# What the Hartree–Fock interaction energy contains: a model Be₂

## Problem

Formulas are in atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$), with lengths in $a_0$ and energies in $E_h$. A positive interaction energy places the dimer above the separated atoms.

A model beryllium atom has two valence electrons and a rigid core that stands for the nucleus and the $1s^2$ shell. The core is a Gaussian charge $+2e$ with density proportional to $e^{-\gamma r^2}$ and an assumed exponent $\gamma$ = 0.25 $a_0^{-2}$. All charges interact by Coulomb's law. Both electrons occupy one orbital proportional to $e^{-\zeta r^2}$, whose centre may shift away from the core. The exponent $\zeta$ minimises the energy of the free atom and is then held fixed. Hartree–Fock (HF) here means the determinant of lowest energy within this family of orbitals. All numbers below belong to this model.

Cores A and B lie at $z=-R/2$ and $z=+R/2$. Their orbitals $a$ and $b$ are each shifted by $x$ towards the partner, with $|x|\le a_0$.

**(a)** Find the supermolecular interaction energy at $R$ = 5 $a_0$.

**(b)** Resolve it into the terms of symmetry-adapted perturbation theory (SAPT),

$$E_{\rm int}^{\rm HF}=E^{(10)}_{\rm elst}+E^{(10)}_{\rm exch}+E^{(20)}_{\rm ind,resp}+E^{(20)}_{\rm exch\text{-}ind,resp}+\delta_{\rm HF},\tag{1}$$

and identify the content of $\delta_{\rm HF}$.

**(c)** At $R$ = 15 $a_0$, let the two shifts be independent. Find the HF interaction energy in a uniform axial field $\mathcal F$ = 0.001 $E_h/(ea_0)$, to order $\mathcal F^2$. Then find the leading dispersion energy at zero field, taking as virtual orbitals the three $p$ functions of exponent $\zeta$ on each atom.

## Solution, in margin comments

### On the integrals: one Coulomb formula serves for all

The product of two normalised orbitals a distance $d$ apart is their overlap $S=e^{-\zeta d^2/2}$ times a unit Gaussian charge of exponent $2\zeta$ at their midpoint. Their kinetic matrix element is $S\zeta(3-\zeta d^2)/2$. Unit Gaussian charges of exponents $p$ and $q$ at distance $r$ have the Coulomb energy $\operatorname{erf}\big(r\sqrt{pq/(p+q)}\big)/r$. The electron–electron, electron–core and core–core cases are

$$J(r)=\frac{\operatorname{erf}(\sqrt\zeta\,r)}{r},\qquad G(r)=\frac{\operatorname{erf}(\mu r)}{r},\qquad V_{cc}=\frac{4\operatorname{erf}(\sqrt{\gamma/2}\,R)}{R},$$

with $\mu^{-2}=1/(2\zeta)+1/\gamma$. At zero distance $J_0=2\sqrt{\zeta/\pi}$ and $G_0=2\mu/\sqrt\pi$.

A free atom with its orbital shifted by $x$ has the energy

$$E_{\rm at}(x)=3\zeta-4G(x)+J_0.\tag{2}$$

Setting $\partial E_{\rm at}(0)/\partial\zeta=0$ gives $3+1/\sqrt{\pi\zeta}=2\mu^3/(\sqrt\pi\,\zeta^2)$. The solution is $\zeta$ = 0.08673 $a_0^{-2}$, with $\mu$ = 0.3200 $a_0^{-1}$.

### On the left side of (1): a determinant of overlapping orbitals

Assign electrons 1, 2 to A and 3, 4 to B, and write $H=H_A+H_B+V$. The operator $V$ collects all interactions between the atoms. Let $v_A$ be the potential energy of an electron in the field of core A, and $h_A=-\tfrac12\nabla^2+v_A$, and likewise for B. Let $\Phi$ be the product of the two atomic determinants and $\mathcal A$ the four-electron antisymmetriser.

We need ratios $\langle O\rangle=\langle\Phi|O\mathcal A|\Phi'\rangle/\langle\Phi|\mathcal A|\Phi'\rangle$, where $\Phi'$ may have other orbitals than $\Phi$. Replace the ket orbitals by linear combinations $\tilde a,\tilde b$ with $\langle a|\tilde a\rangle=\langle b|\tilde b\rangle=1$ and $\langle a|\tilde b\rangle=\langle b|\tilde a\rangle=0$. This multiplies $\mathcal A\Phi'$ by a constant, which cancels. The Slater–Condon rules then hold as for orthonormal orbitals:

$$\langle H_A+H_B\rangle=2\langle a|h_A|\tilde a\rangle+(a\tilde a|a\tilde a)+2\langle b|h_B|\tilde b\rangle+(b\tilde b|b\tilde b),\tag{3}$$

$$\langle V\rangle=V_{cc}+2\langle a|v_B|\tilde a\rangle+2\langle b|v_A|\tilde b\rangle+4(a\tilde a|b\tilde b)-2(a\tilde b|b\tilde a).\tag{4}$$

Here $(ij|kl)$ is the Coulomb energy between the densities $ij$ and $kl$.

Since $H$ commutes with $\mathcal A$, the sum of (3) and (4) is the energy of the dimer determinant when bra and ket are the same shifted product $\Phi_x$. In that case $d=R-2x$ and $\tilde a=(a-Sb)/(1-S^2)$. With $u=S^2/(1-S^2)$, and $g(z)$ the unit Gaussian charge centred at $z$,

$$a\tilde a=(1+u)\,g(-d/2)-u\,g(0),\qquad a\tilde b=\sqrt{u(1+u)}\,\big[g(0)-g(-d/2)\big].\tag{5}$$

The densities $b\tilde b$ and $b\tilde a$ are their mirror images. Inserting them and subtracting $2E_{\rm at}(0)$ gives

$$E(x)=8[G_0-G(x)]+U(x)+X(x),\tag{6}$$

$$U(x)=V_{cc}-8G(R-x)+4J(d),$$

$$\begin{aligned}X(x)={}&u\big[2\zeta^2d^2-8G(x)-8G(R-x)+16G(R/2)+2J_0-8J(d/2)+6J(d)\big]\\&+u^2\big[6J_0-8J(d/2)+2J(d)\big].\end{aligned}$$

The first term of (6) is the cost of deforming the two atoms. $U$ is the Coulomb energy between their charge distributions, and $X$ is the change caused by antisymmetrisation.

At $R$ = 5 $a_0$ the unshifted orbitals have $S$ = 0.338 and $u$ = 0.129, and $E(0)$ = 32.22 m$E_h$. The minimum of (6) lies at $x_*$ = 0.0845 $a_0$, so the answer to (a) is

$E_{\rm int}^{\rm HF}=E(x_*)$ = 31.64 m$E_h$.

Because $E$ is stationary in $x$, the force between the atoms is $-\partial E/\partial R$ at fixed $x$, which is 0.0290 $E_h/a_0$. Energy and force are both positive: the model dimer is repulsive at this distance.

### On the superscript (10): frozen atoms

The first index counts powers of $V$. The second counts powers of the electron correlation within the atoms, so zero means HF atoms. The SAPT terms are defined here without expansion in the overlap. With $\Phi_0$ the unshifted product, introduce

$$W(x)=\frac{\langle\Phi_0|V\mathcal A|\Phi_x\rangle}{\langle\Phi_0|\mathcal A|\Phi_x\rangle}.$$

The first-order terms are

$$E^{(10)}_{\rm elst}=\langle\Phi_0|V|\Phi_0\rangle=U(0),\qquad E^{(10)}_{\rm exch}=W(0)-U(0).$$

To evaluate $W$, call the shifted orbitals $a',b'$ and put $s=\langle a|a'\rangle$, $t=\langle a|b'\rangle$. Then $\tilde a=(sa'-tb')/(s^2-t^2)$. The densities keep the form (5), with centres $-(R-x)/2$ and $-x/2$ in place of $-d/2$ and $0$. The weight $u$ becomes

$$w=\frac{t^2}{s^2-t^2}=\frac1{e^{\zeta R(R-2x)}-1}.$$

Equation (4) gives

$$\begin{aligned}W(x)={}&V_{cc}-8\Big[(1+w)\,G\big(R-\tfrac x2\big)-w\,G\big(\tfrac{R+x}2\big)\Big]+2(1+w)(2+w)J(R-x)\\&-4w(1+w)J(R/2)+2w(w-1)J(x).\end{aligned}\tag{7}$$

The results are $E^{(10)}_{\rm elst}$ = -1.94 m$E_h$ and $E^{(10)}_{\rm exch}$ = 21.97 m$E_h$. If each error function is replaced by 1, $U(0)$ becomes $(4-8+4)/R=0$. The electrostatic attraction therefore comes from the interpenetration of the charge clouds.

### On “resp”: the Fock operator follows the orbital

Expanding (2) gives $E_{\rm at}(x)=E_{\rm at}(0)+\tfrac12kx^2+\dots$, with

$$k=\frac{16\mu^3}{3\sqrt\pi}.$$

The repulsion $J_0$ does not contribute, because both electrons move together. This is the coupled response. A shift $x$ carries a dipole of magnitude $2|x|$, so the polarisability is $\alpha=4/k$.

The uncoupled response keeps the Fock operator $f_A$ of the unshifted atom. The energy to be expanded is then

$$2\langle a'|f_A|a'\rangle=3\zeta-4G(x)+4J(x)-2J_0e^{-\zeta x^2},$$

whose curvature is $k_u=k+8\zeta^{3/2}/(3\sqrt\pi)$. The two stiffnesses are $k$ = 0.0986 $E_h/a_0^2$ and $k_u$ = 0.137 $E_h/a_0^2$. They give polarisabilities of 40.6 and 29.2 $e^2a_0^2/E_h$, respectively. The deformation term of (6) is $kx^2+\dots$, so it is the coupled response that appears in the supermolecular energy.

Each atom relaxes in the static potential of its unperturbed partner. To lowest order this means minimising $kx^2+U'(0)x$, where $U'(0)=8[G'(R)-J'(R)]$. The induced shift is $x_1=-U'(0)/(2k)$, and the first-order change of the product is $\Phi_1=x_1\,\partial_x\Phi_x|_{x=0}$. Hence

$$E^{(20)}_{\rm ind,resp}=\langle\Phi_0|V|\Phi_1\rangle=\tfrac12x_1U'(0)=-\frac{U'(0)^2}{4k}.$$

With $U'(0)$ = −0.0205 $E_h/a_0$, the shift is $x_1$ = 0.104 $a_0$ and the induction energy is -1.07 m$E_h$.

### On “exch-ind”: the same shift, antisymmetrised afterwards

Exchange-induction is defined by inserting the antisymmetriser while keeping $\Phi_1$:

$$E^{(20)}_{\rm ind,resp}+E^{(20)}_{\rm exch\text{-}ind,resp}=\frac{\langle\Phi_0|[V-W(0)]\mathcal A|\Phi_1\rangle}{\langle\Phi_0|\mathcal A|\Phi_0\rangle}=x_1W'(0).$$

The last equality is the quotient rule applied to the definition of $W$. Differentiating (7) gives $W'(0)$ = −0.00426 $E_h/a_0$, so

$E^{(20)}_{\rm exch\text{-}ind,resp}=x_1\big[W'(0)-\tfrac12U'(0)\big]$ = 0.62 m$E_h$.

This cancels part of the induction energy. The shift $x_1$ was found from $U$ and $k$, so exchange has had no influence on the orbitals so far.

### On $\delta_{\rm HF}$: what makes (1) an equality

Equation (1) defines $\delta_{\rm HF}$ as the remainder. The four named terms add up to $W(0)+x_1W'(0)$, so

$$\delta_{\rm HF}=\underbrace{E(0)-W(0)}_{\delta_0}+\underbrace{E(x_*)-E(0)-x_1W'(0)}_{\delta_{\rm rel}}.$$

The part $\delta_0$ is present before any orbital moves. It equals $\langle H_A+H_B\rangle-2E_{\rm at}(0)$ at $x=0$, and it would vanish if $\Phi_0$ were an eigenfunction of $H_A+H_B$. Put $\tilde a=a+\eta$ in (3), with $\langle a|\eta\rangle=0$. Each atom then contributes $2\langle a|f_A|\eta\rangle+(a\eta|a\eta)$, and

$$\delta_0=-\frac{4u}{S}\langle b|f_A-\varepsilon|a\rangle+4u^2\big[J_0-J(R/2)\big].$$

Here $\varepsilon=\tfrac32\zeta-2G_0+J_0$ is the orbital energy, and

$$\langle b|f_A|a\rangle=S\big[\tfrac12\zeta(3-\zeta R^2)-2G(R/2)+J(R/2)\big].$$

The first term of $\delta_0$ vanishes when $a$ solves the atomic Fock equation in a space that contains $b$. A single Gaussian does not, and the term is 8.76 m$E_h$. The second term is a Coulomb self-energy of order $S^4$ and amounts to 3.43 m$E_h$.

The part $\delta_{\rm rel}$ = -0.13 m$E_h$ corrects the relaxation energy. The true minimum responds to the slope $X'(0)$ as well as to $U'(0)$, so exchange deforms the orbitals. It also depends on the higher derivatives of all three terms of (6), which bring in induction of third and higher order and its exchange counterpart.

The answer to (b) is:

| Term | Energy (m$E_h$) | Energy (meV) |
|---|---|---|
| $E^{(10)}_{\rm elst}$ | -1.94 | -52.9 |
| $E^{(10)}_{\rm exch}$ | 21.97 | 597.8 |
| $E^{(20)}_{\rm ind,resp}$ | -1.07 | -29.1 |
| $E^{(20)}_{\rm exch\text{-}ind,resp}$ | 0.62 | 17.0 |
| $\delta_{\rm HF}$ | 12.06 | 328.2 |
| $E_{\rm int}^{\rm HF}$ | 31.64 | 861.1 |

First-order exchange outweighs electrostatics and induction together. The largest piece of $\delta_{\rm HF}$ in this model is the first term of $\delta_0$, which stems from the restricted orbital family.

Does this balance hold at other distances? The plot shows the energy $E(0)$ of the unshifted orbitals and its three parts $E^{(10)}_{\rm elst}$, $E^{(10)}_{\rm exch}$ and $\delta_0$ against $R$, at fixed $\gamma$ and $\zeta$; it leaves out the relaxation, which lowers the energy by only 0.57 m$E_h$ at $R$ = 5 $a_0$. The electrostatic attraction stays small and exchange supplies most of the repulsion at short distance, but $\delta_0$ falls off more slowly and becomes the largest part as the atoms separate.

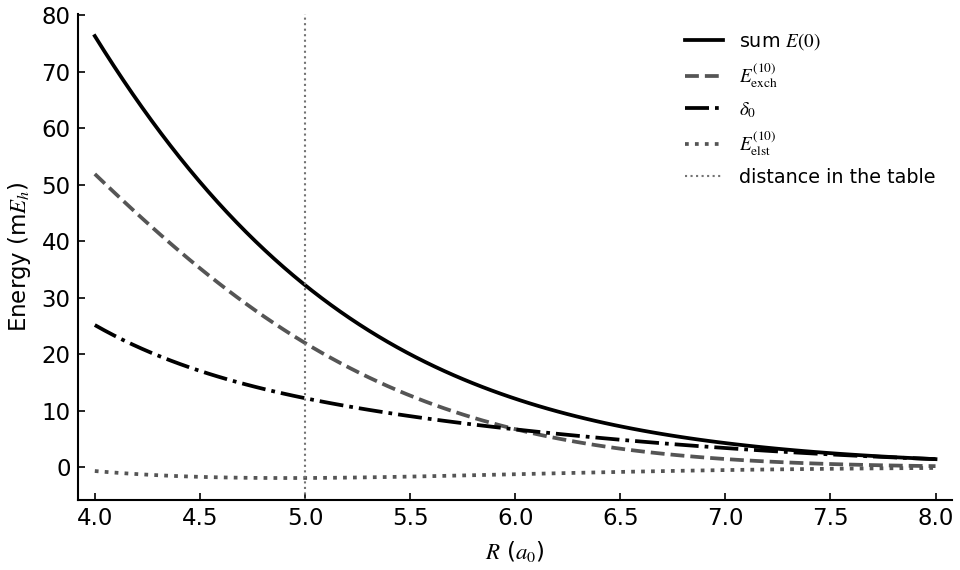

### On “induction to all orders”: the long-range limit

At large $R$, the weight $u$ and the departures of the interatomic error functions from 1 decay as Gaussians in $R$. Without them, the energy is the sum of two atomic HF energies and the Coulomb energy between the atoms. Minimising it makes each atom an HF atom in the mean field of its relaxed partner.

For shifts $z_A,z_B$ along $+z$, the dipoles are $m_A=-2z_A$ and $m_B=-2z_B$. To second order in the shifts,

$$U=4\Big[\frac1R-\frac1{R-z_A}-\frac1{R+z_B}+\frac1{R-z_A+z_B}\Big]\simeq-\frac{2m_Am_B}{R^3}.$$

In the applied field the energy to this order is

$$\frac{m_A^2+m_B^2}{2\alpha}-\mathcal F(m_A+m_B)-\frac{2m_Am_B}{R^3}.$$

For $R^3>2\alpha$ it has a minimum at $m_A=m_B=\alpha\mathcal F/(1-2\alpha/R^3)$. Subtracting the energy $-\alpha\mathcal F^2$ of the separated atoms leaves

$$\Delta E=-\alpha\mathcal F^2\,\frac{2\alpha/R^3}{1-2\alpha/R^3}=-\alpha\mathcal F^2\sum_{n=1}^\infty\Big(\frac{2\alpha}{R^3}\Big)^n.$$

Term $n$ is of order $n$ in the interatomic coupling, and each term contains the coupled polarisability. The terms of $G(x)$ beyond $x^2$ supply hyperpolarisabilities, which enter at higher order in $\mathcal F$. At $R$ = 15 $a_0$, $2\alpha/R^3$ = 0.0240 and $\Delta E$ = −0.999 µ$E_h$.

At zero field the minimum is at $m_A=m_B=0$, because neutral spherical atoms have no multipole field to start the induction. The HF interaction energy then decays faster than any power of $1/R$.

### On “no dispersion”: an amplitude that the determinant cannot vary

A shifted orbital is $a+\sqrt\zeta\,z_A\,p_z+\dots$, where $p_z$ is normalised. The atomic determinant therefore acquires the singlet $s\to p_z$ excitation with amplitude $\sqrt{2\zeta}\,z_A$. The configuration with both atoms excited has amplitude $2\zeta z_Az_B$. It is tied to the product of the single-excitation amplitudes and vanishes with them.

Dispersion arises when this amplitude is made independent. Take the sum of the atomic Fock operators as the zeroth-order Hamiltonian, with orbital gap $\Delta\varepsilon$. The second-order change of a shifted orbital consists of $a$ itself, $\partial a/\partial\zeta$ and a $d$ function. The operator $f_A$ couples $a$ to neither of the last two, by stationarity in $\zeta$ and by symmetry. Thus $\tfrac12k_ux^2=2\zeta x^2\Delta\varepsilon$, and $\Delta\varepsilon=k_u/(4\zeta)$ = 0.395 $E_h$.

Each atomic transition dipole has magnitude $1/\sqrt{2\zeta}$. The dipole–dipole operator couples $\Phi_0$ to the $p_xp_x$, $p_yp_y$ and $p_zp_z$ configurations with elements $(1,1,-2)/(2\zeta R^3)$. Each lies $2\Delta\varepsilon$ higher, so second-order perturbation theory gives

$$E^{(20)}_{\rm disp}=-\frac{1+1+4}{(2\zeta R^3)^2\,2\Delta\varepsilon}=-\frac{C_6}{R^6},\qquad C_6=\frac{3}{\zeta k_u}.$$

The model has $C_6$ = 252 $E_ha_0^6$. At $R$ = 15 $a_0$ the dispersion energy is −22.2 µ$E_h$, whereas (6) gives $E(0)$ = 0.0069 µ$E_h$. Since $E_{\rm int}^{\rm HF}$ has no $R^{-6}$ term at zero field, this attraction is absent from the sum (1), $\delta_{\rm HF}$ included.